## Recovering the coupling of an fcc Cu–Au Ising model from one snapshot: is its Gibbs state unique?

**Question.** I have one equilibrium snapshot from a simulation of atomic order in a Cu–Au contact metal. The model is the nearest-neighbour Ising model on the fcc lattice, with $\sigma_i=+1$ for Au and $\sigma_i=-1$ for Cu:

$$H=J\sum_{\langle ij\rangle}\sigma_i\sigma_j-h\sum_i\sigma_i .$$

The box has 64 × 64 × 64 cubic cells and periodic boundaries. The temperature was 1200 K, and $h$ was held fixed while the composition fluctuated. I wasn't told $J$ or $h$.

I took the sites at the cube corners (one of the four simple cubic sublattices), sorted them by their number $n$ of Au nearest neighbours, and noted how many are Au themselves. The numbers are made for the exercise, and the fractions are rounded to steps of 0.001.

| Au neighbours $n$ | Sites $N_n$ | Fraction $f_n$ that is Au |
|---|---|---|
| 1 | 31214 | 0.380 |
| 3 | 70387 | 0.250 |
| 5 | 23906 | 0.155 |

What are $J$ and $h$, and with what errors? Can I then *prove* that the infinite model has no coexisting ordered phases at this temperature?

---

**Answer.** Yes, up to the statistical error in $J$. The fractions give the single-site law of the model, and Dobrushin's uniqueness condition is a statement about that same law.

### 1. From fractions to parameters

Write $K=J/kT$ and $\eta=h/kT$. A site with $n$ Au neighbours has neighbour sum $n-(12-n)=2n-12$. Given all other spins, its Boltzmann weights are $e^{\pm b}$ with $b=\eta-K(2n-12)$. If $p_n$ is the probability of Au, then

$$\ell_n\equiv\ln\frac{p_n}{1-p_n}=2b=2\eta-4(n-6)K .$$

This is a straight line in $n$. Estimate $\ell_n$ by putting $f_n$ for $p_n$. The unweighted least-squares line through $n=1,3,5$ has slope $(\ell_5-\ell_1)/4$ and passes through the mean of the three values at $n=3$. Hence

$$K=\frac{\ell_1-\ell_5}{16},\qquad \eta=\frac{\ell_1+\ell_3+\ell_5}{6}-\frac{3(\ell_1-\ell_5)}{8}=-\frac{5}{24}\ell_1+\frac16\ell_3+\frac{13}{24}\ell_5 .$$

The data give $\ell_1=$ -0.4895, $\ell_3=$ -1.0986 and $\ell_5=$ -1.6959, so $K=$ 0.0754 and $\eta=$ -1.000. The positive sign of $K$ means that unlike neighbours are favoured.

### 2. How the data errors carry through

Your choice of one cubic sublattice makes the errors simple. None of its sites are nearest neighbours of each other. Once the other three sublattices are fixed, the numbers $n$ and $N_n$ are fixed too, and the chosen spins are independent. The number of Au atoms in each class is therefore binomial, with variance $N_np_n(1-p_n)$.

Treat the rounding errors as independent and uniform over a step $w$, which adds a variance $w^2/12$ to each fraction. Since $d\ell/dp=1/[p(1-p)]$, to first order

$$s_n^2=\frac{1}{N_np_n(1-p_n)}+\frac{w^2}{12\,[p_n(1-p_n)]^2},$$

evaluated at $p_n=f_n$. The linear formulas for $K$ and $\eta$ then give

$$u_K^2=\frac{s_1^2+s_5^2}{256},\qquad u_\eta^2=\frac{25s_1^2+16s_3^2+169s_5^2}{576},\qquad \operatorname{cov}(K,\eta)=-\frac{5s_1^2+13s_5^2}{384}.$$

The temperature is a setting of the simulation and carries no error. The results are:

| Quantity | Estimate | Standard error |
|---|---|---|
| $K$ | 0.0754 | 0.0013 |
| $\eta$ | -1.000 | 0.010 |
| $J$ (meV) | 7.80 | 0.14 |
| $h$ (meV) | -103.4 | 1.1 |

The errors of $K$ and $\eta$ have correlation coefficient -0.94, so keep the covariance when you combine the two. For instance, the fitted value of $2\eta-4(n-6)K$ at $n=3$ has standard error 0.0077. Dropping the covariance would give 0.0259.

Three points and two parameters leave one check. For a straight line, $\Delta=\ell_1-2\ell_3+\ell_5$ vanishes. Here $\Delta=$ 0.012, with standard error $\sqrt{s_1^2+4s_3^2+s_5^2}=$ 0.028, so the deviation is smaller than one standard error.

### 3. The Dobrushin condition for this lattice

Let $C_{ij}$ be the largest total-variation change of the single-site law at $i$ when only $\sigma_j$ is changed. For a two-valued spin, this distance is the absolute change in the probability of $+1$, which is $(1+\tanh b)/2$. Flipping a neighbour moves $b$ between $x-K$ and $x+K$, where $x$ contains the field and the other neighbours. The change is

$$\frac12\left|\tanh(x+K)-\tanh(x-K)\right|=\frac{\sinh|K|\,\cosh(K)}{\cosh^2(x)+\sinh^2(K)}\le\tanh|K| ,$$

since the middle expression is largest at $x=0$. This holds for either sign of $J$ and for any $h$. From here on, let $C_{ij}$ denote the upper bound $\tanh|K|$ for nearest neighbours and zero otherwise. Each site has 12 neighbours, so every row of $C$ sums to

$$c=12\tanh|K| .$$

**Claim.** If $c<1$, the infinite lattice has one Gibbs state.

*Proof.* Spins with two values and finite-range couplings have at least one Gibbs state, by compactness. Take two of them, $\mu$ and $\mu'$, and any joint law with these marginals. Let $q_j$ be the probability that the two configurations differ at $j$.

Now redraw the spin at $i$ in both configurations from its single-site law, jointly, so that the two new spins differ with probability equal to the total-variation distance of the two laws. Redrawing preserves both Gibbs states. Changing the differing neighbours one at a time, the triangle inequality gives

$$q_i^{\rm new}\le\sum_jC_{ij}q_j .$$

Since $q_j\le1$, redrawing the sites of a finite region one by one makes every $q_i$ there at most $c$. Let the region grow. The joint laws form a compact set and each $q_i$ involves one site, so a limiting joint law has $q_i\le c$ everywhere. Repeating the procedure gives $q_i\le c^m$ for every $m$. Thus $\mu$ and $\mu'$ agree on every event that involves finitely many sites, and so $\mu=\mu'$. ∎

This settles the question about order. A lattice translation of a Gibbs state is again a Gibbs state, so a unique one is translation invariant. Its mean Au fraction is the same on all four cubic sublattices, which rules out a phase with unequal sublattice fractions.

### 4. Is your system inside the region?

The condition $c<1$ reads $|K|<K_D=\operatorname{artanh}(1/12)=$ 0.0835. With $J$ held fixed as $T$ varies, it becomes

$$T>T_D=\frac{|J|}{k\,\operatorname{artanh}(1/12)}=T_{\rm sim}\,\frac{|K|}{K_D},$$

where $T_{\rm sim}$ is the simulation temperature and $K$ its value there. The errors follow from $u_c=12\,u_K/\cosh^2(K)$ and $u_{T_D}=T_D\,u_K/K$:

- $c=$ 0.903, with standard error 0.016
- $T_D=$ 1083 K, with standard error 19 K

The field does not enter either result, so the error of $h$ does no harm here.

The estimate of $K$ lies $z=(K_D-K)/u_K=$ 6.1 standard errors below the threshold. If the true $K$ were at or above $K_D$, the estimate would have to be too low by at least $zu_K$. Cantelli's inequality bounds the probability of that by $1/(1+z^2)=$ 0.027. This uses the first-order errors of section 2, with zero mean and with $u_K$ taken from the data, but no normal distribution.

So the theorem is a proof for a known $K$, and the data support its premise at that level. For $T\le T_D$ the premise $c<1$ fails and this argument gives no conclusion; in particular, $T_D$ is not thereby shown to be a transition temperature.

The row sum $c$ is plotted against temperature, with $J$ held fixed at its estimate of 7.80 meV and at a value three standard errors higher, 8.21 meV. The curves fall below $c=1$ at 1083 K and 1141 K, so both meet the uniqueness condition at the simulation temperature of 1200 K.

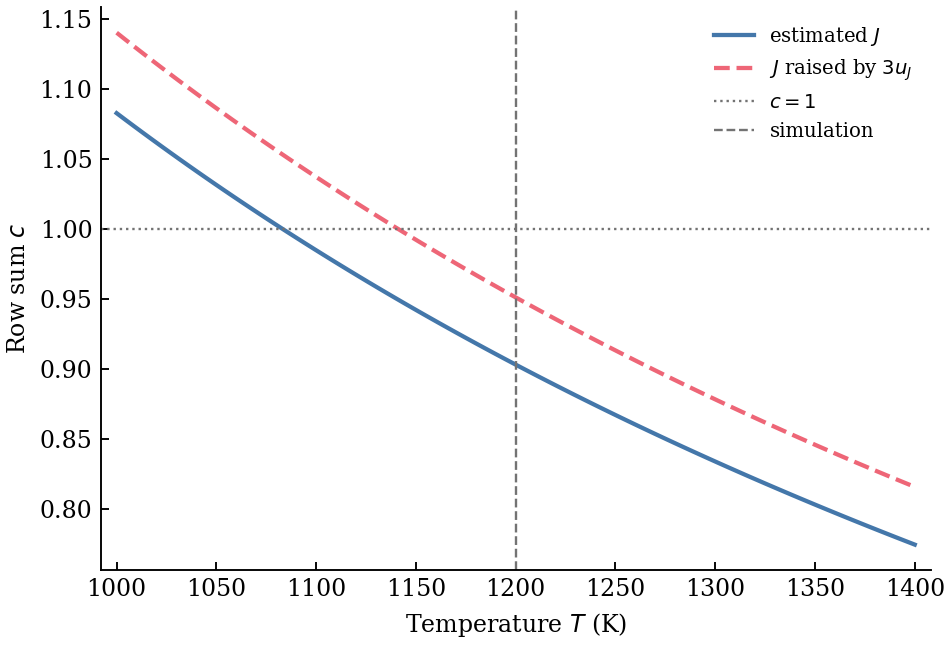

### 5. What it says about correlations

The same redrawing argument bounds covariances. Condition the Gibbs state on $\sigma_r=+1$ and on $\sigma_r=-1$, and compare the two results. The configurations differ at $r$ with probability 1. Elsewhere, start from the bounds $a_i^{(0)}=1$ and iterate

$$a_r^{(m+1)}=1,\qquad a_i^{(m+1)}=\sum_jC_{ij}a_j^{(m)}\quad(i\ne r).$$

For $c<1$ these bounds never increase, so redrawing the sites in sequence respects them. Iteration gives $a_i^{(m)}\le\sum_{k<m}(C^k)_{ir}+c^m$, and therefore

$$P(\sigma_0\ne\sigma_0')\le D_{0r},\qquad D=\sum_{m\ge0}C^m .$$

The two conditional means of $\sigma_0$ thus differ by at most $2D_{0r}$. For two-valued spins,

$$\operatorname{cov}(\sigma_0,\sigma_r)=\tfrac12\operatorname{var}(\sigma_r)\,\big[E(\sigma_0|\sigma_r=+1)-E(\sigma_0|\sigma_r=-1)\big],$$

and $\operatorname{var}(\sigma_r)\le1$, so $|\operatorname{cov}(\sigma_0,\sigma_r)|\le D_{0r}$.

A site $r$ that is $d$ nearest-neighbour steps away gets no contribution from $C^m$ with $m<d$. Summed over all sites at least $d$ steps away, the absolute covariances are at most $c^d/(1-c)$. This is exponential decay in the number of steps.

For $d=0$ the bound is $B=1/(1-c)=$ 10.3. Its first-order standard error is $B^2u_c=$ 1.7, a larger relative error than that of $K$, because $1-c$ is small. Since $B$ increases with $K$, it is safer to carry a cautious value of $K$ through the full formula:

| | At $K$ | At $K+3u_K$ |
|---|---|---|
| $c$ | 0.903 | 0.951 |
| $T_D$ (K) | 1083 | 1141 |
| $B$ | 10.3 | 20.5 |

In the last row the cautious value exceeds $B+3B^2u_c=$ 15.4, so the linear error bar would understate the upper limit.

**Result:** $J=$ 7.80 ± 0.14 meV and $h=$ -103.4 ± 1.1 meV. Even with $K$ raised by three standard errors, $c$ stays below 1 at 1200 K, so the infinite model with that coupling has one Gibbs state for every $h$.